\section*{Energy errors and degrees of rate control}

\subsection*{Statement}

A surface reaction runs at steady state with rate $r>0$, at temperature $T$ and fixed gas pressures. Each adsorbed intermediate and each transition state $i$ has a free energy $G_i$, counted from the gases at their working pressures and from free sites. With $k$ the Boltzmann constant, the degree of rate control of state $i$ is
\begin{equation}
X_i=\frac{\partial \ln r}{\partial(-G_i/kT)},\label{def}
\end{equation}
taken at fixed temperature, fixed pressures and fixed free energies of all other states.

The true free energies are $G_i+\delta_i$. The errors $\delta_i$ have mean zero and covariance $\Sigma_{ij}=\langle\delta_i\delta_j\rangle$, and the gas energies carry no error. The rate at $\delta=0$ is $r_0$, and the $X_i$ are evaluated there. The following four results hold.

\begin{enumerate}
\item To first order in the errors,
\begin{equation}
\mathrm{Var}(\ln r)=\sum_{ij}\frac{X_iX_j\Sigma_{ij}}{(kT)^2}.\label{var}
\end{equation}
\item If the errors are independent with standard deviations $s_i$, the first-order expansion gives $\ln r$ the Sobol indices
\begin{equation}
S_i=\frac{X_i^2s_i^2}{\sum_jX_j^2s_j^2}.\label{sobol}
\end{equation}
\item For mass-action kinetics the degrees of rate control of the transition states sum to 1. An error of standard deviation $s$ common to all transition states therefore gives $\ln r$ the standard deviation $s/kT$.
\item If the errors are jointly Gaussian and $\ln r$ is linear in them, then
\begin{equation}
\frac{\text{mean of }r}{\text{median of }r}=\exp\!\left[\frac{\mathrm{Var}(\ln r)}{2}\right].\label{mean}
\end{equation}
\end{enumerate}

Problems 1 to 4 prove these results in turn. Problem 5 derives the degrees of rate control for a model of CO methanation on a stepped nickel surface, Problem 6 treats errors of finite size in that model, and Problem 7 evaluates it for errors of 0.2 eV.

\subsection*{Problem 1: the variance}

Prove (\ref{var}). Show also that, if all errors have the standard deviation $s$ and every pair has the same correlation coefficient $\rho$ with $0\le\rho\le1$, then
\begin{equation}
\mathrm{Var}(\ln r)=\left(\frac{s}{kT}\right)^2\left[(1-\rho)\sum_iX_i^2+\rho\Big(\sum_iX_i\Big)^2\right].\label{uniform}
\end{equation}

\textbf{Solution.} By definition (\ref{def}), the derivative of $\ln r$ with respect to $G_i$ is $-X_i/kT$. The first-order expansion is therefore
\begin{equation}
\ln r=\ln r_0-\sum_i\frac{X_i\delta_i}{kT}.\label{lin}
\end{equation}
The errors have mean zero, so the mean of $\ln r$ is $\ln r_0$. The variance is the mean square of the sum,
\begin{equation}
\Big\langle\Big(\sum_i\frac{X_i\delta_i}{kT}\Big)^2\Big\rangle=\sum_{ij}\frac{X_iX_j\langle\delta_i\delta_j\rangle}{(kT)^2},
\end{equation}
which is (\ref{var}). No Gaussian form was needed.

With equal standard deviations and equal correlations the covariance is $\Sigma_{ij}=s^2[(1-\rho)\delta_{ij}^{\rm K}+\rho]$, where $\delta_{ij}^{\rm K}$ is the Kronecker delta. Its first part leaves the sum of squares. Its second part leaves the double sum of $X_iX_j$, which is the square of the sum. This gives (\ref{uniform}).

A positive correlation thus lowers the first-order variance when $(\sum_iX_i)^2<\sum_iX_i^2$, and raises it when the inequality is reversed. Two states with $X_i$ of opposite sign partly cancel each other's errors if these errors are positively correlated.

\subsection*{Problem 2: the share of each state}

The Sobol index of error $i$ is the variance of the conditional mean of $\ln r$ at given $\delta_i$, divided by the total variance. Prove (\ref{sobol}) for independent errors, and show that complete knowledge of $\delta_i$ removes the fraction $S_i$ of the first-order variance.

\textbf{Solution.} Hold $\delta_i$ fixed in (\ref{lin}) and average over the other errors. Independence leaves their means at zero, so
\begin{equation}
\langle\ln r\rangle_{\delta_i}=\ln r_0-\frac{X_i\delta_i}{kT}.
\end{equation}
The variance of this conditional mean is $X_i^2s_i^2/(kT)^2$. For independent errors $\Sigma_{ij}$ is diagonal, and (\ref{var}) gives the total variance $\sum_jX_j^2s_j^2/(kT)^2$. The ratio is (\ref{sobol}), and the factor $(kT)^2$ cancels.

If $\delta_i$ is known, its term no longer fluctuates. The remaining variance is the total less $X_i^2s_i^2/(kT)^2$, so the fraction removed is $S_i$. The indices sum to 1 because the linear form (\ref{lin}) contains no product of different errors.

\subsection*{Problem 3: the sum over transition states}

Let every elementary step obey mass-action kinetics, with forward and reverse rate constants that share one transition state:
\begin{equation}
k_m^{\pm}=\nu_m\exp\!\left[-\frac{G_m^{\ddagger}-G_m^{\pm}}{kT}\right].\label{ts}
\end{equation}
Here $G_m^{+}$ and $G_m^{-}$ are the summed free energies of the reactants and of the products of step $m$. Show that
\begin{equation}
\sum_{m}X_m^{\ddagger}=1,\label{sum}
\end{equation}
and that a common error $\delta$ of all transition states changes the rate to $r_0e^{-\delta/kT}$ for any size of $\delta$.

\textbf{Solution.} Add $\delta$ to every $G_m^{\ddagger}$ and leave the intermediates and gases as they are. By (\ref{ts}) every rate constant, forward and reverse, is multiplied by the same factor $\lambda=e^{-\delta/kT}$.

The coverages $\theta$ obey equations $d\theta/dt=F(\theta)$, in which each term of $F$ contains one rate constant to the first power. The new equations are $d\theta/dt=\lambda F(\theta)$. A coverage vector with $F=0$ before the change satisfies the steady-state condition after it. The site balance contains no rate constant, so it also remains satisfied. The steady state keeps its coverages, while the net rate of each step is multiplied by $\lambda$. Hence
\begin{equation}
r=r_0e^{-\delta/kT}.\label{shift}
\end{equation}
Differentiate $\ln r$ with respect to $-\delta/kT$. The right-hand side gives 1, and by the chain rule the left-hand side gives the sum of all $X_m^{\ddagger}$. This proves (\ref{sum}).

From (\ref{shift}), $\ln r=\ln r_0-\delta/kT$ without any expansion. If $\delta$ has the standard deviation $s$, then $\ln r$ has the standard deviation $s/kT$.

\subsection*{Problem 4: mean and median}

Let the errors be jointly Gaussian and let (\ref{lin}) hold. Show that the median of the rate is $r_0$, and prove (\ref{mean}).

\textbf{Solution.} A linear combination of jointly Gaussian variables is Gaussian. Thus $y=\ln(r/r_0)$ is Gaussian with mean zero and with the variance $w$ given by (\ref{var}). The median of $y$ is zero. Since $r=r_0e^{y}$ increases with $y$, the median of $r$ is $r_0$.

The mean follows by completing the square in the exponent:
\begin{equation}
\frac{\langle r\rangle}{r_0}=\int_{-\infty}^{\infty}\frac{e^{y-y^2/(2w)}}{\sqrt{2\pi w}}\,dy
=e^{w/2}\int_{-\infty}^{\infty}\frac{e^{-(y-w)^2/(2w)}}{\sqrt{2\pi w}}\,dy=e^{w/2}.
\end{equation}
The last integral is that of a normalised Gaussian centred at $w$. This proves (\ref{mean}). For a Gaussian error common to all transition states, (\ref{shift}) supplies the linear form at any size of error, and the ratio is $\exp[s^2/2(kT)^2]$.

\subsection*{Problem 5: a methanation model}

A model of CO methanation on a stepped nickel surface has one kind of site, written $*$, and adsorbates distributed at random. Adsorption is in equilibrium:
\begin{equation}
\mathrm{CO}+*\rightleftharpoons\mathrm{CO}^*,\qquad \mathrm{H_2}+*+*\rightleftharpoons\mathrm{H}^*+\mathrm{H}^*.
\end{equation}
Two steps have finite rate constants,
\begin{equation}
\mathrm{CO}^*+*\xrightarrow{\;1\;}\mathrm{C}^*+\mathrm{O}^*,\qquad
\mathrm{C}^*+\mathrm{H}^*\xrightarrow{\;2\;}\mathrm{CH}^*+*.
\end{equation}
The products $\mathrm{O}^*$ and $\mathrm{CH}^*$ are hydrogenated to water and methane so fast that their coverages, and with them the reverse rates of steps 1 and 2, are set to zero. Both steps have the prefactor $\nu=kT/h$, with $h$ the Planck constant.

Write $g_i=G_i/kT$, where $G_{\rm H}$ belongs to one H atom taken from half an $\mathrm{H_2}$ molecule, and $G_{\rm C}$ to a carbon atom formed by $\mathrm{CO}+\mathrm{H_2}+*\to\mathrm{C}^*+\mathrm{H_2O}$. The transition states have the free energies $G_1$ and $G_2$ on the same scale. Show that the rate per site is
\begin{equation}
r=\frac{\nu e^{-g_1}}{D^2},\qquad D=1+e^{-g_{\rm CO}}+e^{-g_{\rm H}}+e^{g_2-g_1-g_{\rm C}},\label{rate}
\end{equation}
and that the degrees of rate control are
\begin{equation}
X_1=1-2\theta_{\rm C},\quad X_2=2\theta_{\rm C},\quad X_{\rm CO}=-2\theta_{\rm CO},\quad X_{\rm H}=-2\theta_{\rm H},\quad X_{\rm C}=-2\theta_{\rm C}.\label{xs}
\end{equation}

\textbf{Solution.} Let $\theta_*$ be the fraction of free sites. Equilibrium gives $\theta_{\rm CO}=e^{-g_{\rm CO}}\theta_*$ and $\theta_{\rm H}=e^{-g_{\rm H}}\theta_*$. The rates of the two steps are
\begin{align}
r_1&=\nu e^{-(g_1-g_{\rm CO})}\theta_{\rm CO}\theta_*=\nu e^{-g_1}\theta_*^2,\\
r_2&=\nu e^{-(g_2-g_{\rm C}-g_{\rm H})}\theta_{\rm C}\theta_{\rm H}=\nu e^{-(g_2-g_{\rm C})}\theta_{\rm C}\theta_*.
\end{align}
At steady state carbon is formed as fast as it is consumed, so $r_1=r_2$ and
\begin{equation}
\theta_{\rm C}=e^{g_2-g_1-g_{\rm C}}\theta_*.
\end{equation}
The site balance $\theta_*+\theta_{\rm CO}+\theta_{\rm H}+\theta_{\rm C}=1$ gives $\theta_*=1/D$. Inserted in $r_1$, this yields (\ref{rate}).

The logarithm is $\ln r=\ln\nu-g_1-2\ln D$. Each exponential in $D$, divided by $D$, is a coverage. Differentiation with respect to $-g_{\rm CO}$ gives $-2\theta_{\rm CO}$, and H and C follow in the same way. The variable $-g_1$ enters through the prefactor, which gives 1, and through the carbon term, which gives $-2\theta_{\rm C}$. The variable $-g_2$ enters the carbon term with the opposite sign and gives $2\theta_{\rm C}$. This proves (\ref{xs}).

The sum $X_1+X_2$ is 1, as (\ref{sum}) demands. The transition-state energies of the steps taken as equilibrated or instantaneous do not enter the rate law, so these states have $X=0$. The sum over all five states is
\begin{equation}
\sum_iX_i=1-2(1-\theta_*)=2\theta_*-1.\label{all}
\end{equation}

\subsection*{Problem 6: errors of finite size}

Put $x_i=\delta_i/kT$ and $\sigma=s/kT$, and let the errors be Gaussian. Show the following for the model of Problem 5, with all coverages taken at $\delta=0$.

(a) The rate with errors is
\begin{equation}
\frac{r}{r_0}=\frac{e^{-x_1}}{\left[\theta_*+\theta_{\rm CO}e^{-x_{\rm CO}}+\theta_{\rm H}e^{-x_{\rm H}}+\theta_{\rm C}e^{x_2-x_1-x_{\rm C}}\right]^2}.\label{full}
\end{equation}

(b) If the CO energy alone is in error, the ratio of mean to median rate is below $(1-\theta_{\rm CO})^{-2}$, whatever the size of $\sigma$.

(c) If the two transition states alone are in error, each with standard deviation $s$ and with correlation coefficient $\rho$, then
\begin{equation}
\mathrm{Var}(\ln r)=\frac{(1+\rho)\sigma^2}{2}+\mathrm{Var}f(d),\quad
f(d)=-\frac d2-2\ln\!\left(1-\theta_{\rm C}+\theta_{\rm C}e^{-d}\right),\label{split}
\end{equation}
where $d$ is Gaussian with mean zero and variance $2(1-\rho)\sigma^2$.

\textbf{Solution.} (a) Replace each $g_i$ in (\ref{rate}) by $g_i+x_i$ and divide by the rate at $x=0$. Each exponential in $D$, divided by the old $D$, is the old coverage times its new factor. This is (\ref{full}).

(b) With $x_{\rm CO}=x$ and all other errors zero, (\ref{full}) becomes
\begin{equation}
\frac{r}{r_0}=\left[1-\theta_{\rm CO}+\theta_{\rm CO}e^{-x}\right]^{-2}.\label{co}
\end{equation}
This increases with $x$, and the median of $x$ is zero, so the median rate is $r_0$. The bracket exceeds $1-\theta_{\rm CO}$ for every $x$, so $r/r_0$, and therefore its mean, lies below $(1-\theta_{\rm CO})^{-2}$. The first-order result (\ref{mean}) gives $\exp(2\theta_{\rm CO}^2\sigma^2)$ instead, which grows without bound. A weaker bond can at most free the sites that CO held, and the linear form (\ref{lin}) does not contain this limit.

(c) Put $m=(x_1+x_2)/2$ and $d=x_1-x_2$. Their covariance is half the difference of the variances of $x_1$ and $x_2$, hence zero, and jointly Gaussian variables without covariance are independent. Their variances are $(1+\rho)\sigma^2/2$ and $2(1-\rho)\sigma^2$. With $x_1=m+d/2$, (\ref{full}) gives $\ln(r/r_0)=-m+f(d)$. The variances of independent terms add, which proves (\ref{split}).

The slope of $f$ at $d=0$ is $2\theta_{\rm C}-\frac12$. Replacing $f$ by this slope times $d$ returns the first-order variance $\sigma^2(X_1^2+X_2^2+2\rho X_1X_2)$. Far from zero the slope is different: it tends to $-\frac12$ for $d\to\infty$ and to $\frac32$ for $d\to-\infty$. For $\rho=1$ the difference $d$ vanishes, and the variance is $\sigma^2$ in agreement with Problem 3.

\subsection*{Problem 7: methanation with errors of 0.2 eV}

Evaluate the model at $T=$ 550 K. The assumed free energies are $G_{\rm CO}=-$0.1 eV, $G_{\rm H}=-$0.02 eV, $G_{\rm C}=-$0.25 eV, $G_1=$ 1.1 eV and $G_2=$ 0.9 eV. Every error is Gaussian with $s=$ 0.2 eV. Where errors are correlated but not identical, the assumed correlation coefficient is $\rho=$ 0.9. Find the Sobol indices, the spread of $\ln r$, and the ratio of mean to median for a common error of the transition states. Compare the first-order spread with (\ref{split}).

\textbf{Solution.} The thermal energy is $kT=$ 0.0474 eV, so $\sigma=s/kT=$ 4.22. Equation (\ref{rate}) gives $r_0=$ 5.13 per site and second, with a fraction 0.0733 of the sites free. The degrees of rate control from (\ref{xs}) and the first-order Sobol indices from (\ref{sobol}) for five independent errors are:

\begin{center}
\begin{tabular}{lcc}
State & $X_i$ & $S_i$\\ \hline
Transition state 1 & 0.579 & 0.152\\
Transition state 2 & 0.421 & 0.0805\\
CO$^*$ & −1.21 & 0.664\\
H$^*$ & −0.224 & 0.0227\\
C$^*$ & −0.421 & 0.0805
\end{tabular}
\end{center}

The CO energy has the largest share of the first-order variance.

\emph{All five states in error.} For independent errors, (\ref{uniform}) gives $\ln r$ a first-order standard deviation of 6.26. With the correlation coefficient 0.9 between every pair it is 3.95. Correlation lowers the value because the square of the sum of the $X_i$, 0.728, is smaller than the sum of their squares, 2.20.

\emph{A common error of the transition states.} By (\ref{shift}) the standard deviation of $\ln r$ is $s/kT=$ 4.22, with no expansion involved. One standard deviation corresponds to a factor of 68 in the rate. The mean rate exceeds the median by the factor $e^{\sigma^2/2}$, whose decimal logarithm is 3.87.

\emph{The CO energy alone in error.} Averaging (\ref{co}) over the Gaussian error gives a ratio of mean to median of 2.41, below the bound 6.39. The first-order formula would give a ratio with the decimal logarithm 5.65. Equation (\ref{mean}) therefore cannot be used for this error.

\emph{The two transition states in error.} The standard deviation of $\ln r$ follows from (\ref{var}) to first order and from (\ref{split}) in full:

\begin{center}
\begin{tabular}{cccc}
$s$ (eV) & $\rho$ & First order & Full\\ \hline
0.02 & 0 & 0.302 & 0.311\\
0.2 & 0 & 3.02 & 4.89\\
0.2 & 0.9 & 4.12 & 4.18\\
0.2 & 1 & 4.22 & 4.22
\end{tabular}
\end{center}

In the first and third rows the two values agree within a tenth. In the second row the first-order value is too small. There the slope of $f$ at $d=0$ is −0.0790, smaller in magnitude than both limiting slopes, and independent errors of 0.2 eV carry $d$ far enough for those slopes to count. To first order, independent errors of the two transition states spread the rate less than a common error does; in full they spread it more.

The plot below shows the first-order and full standard deviations of $\ln r$ against $\rho$, with only the two transition states in error, at $s=$ 0.2 eV and $T=$ 550 K. The first-order value rises with $\rho$ and stays below $s/kT$ until $\rho=1$. The full value starts above $s/kT$, falls slightly below it at strong correlation, and meets the first-order value at $\rho=1$.

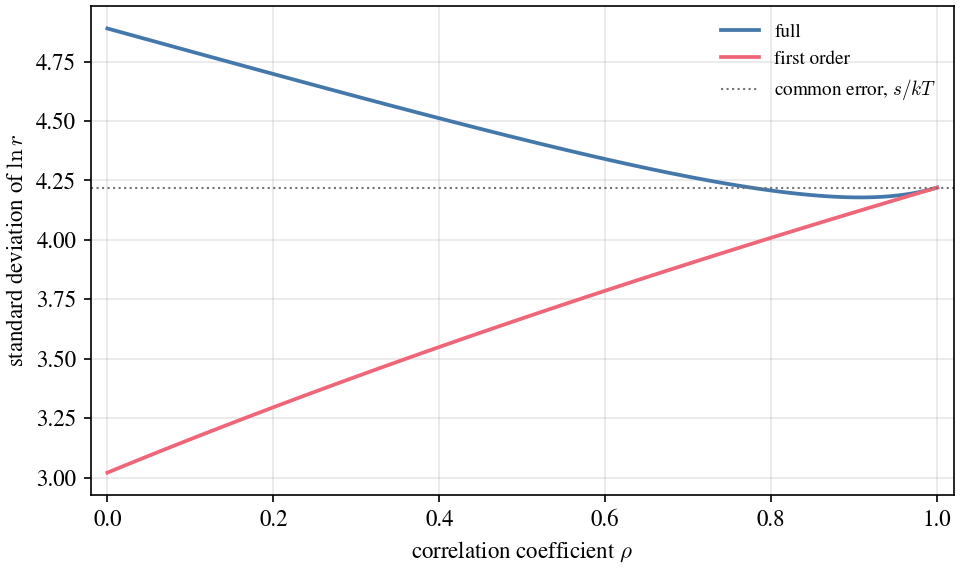

For this model and $s=$ 0.2 eV, the rule $s/kT$ and the factor $e^{\sigma^2/2}$ thus hold for the common part of the transition-state errors. The part in which the two errors differ requires the full rate law (\ref{full}) when it is as large as in the second row.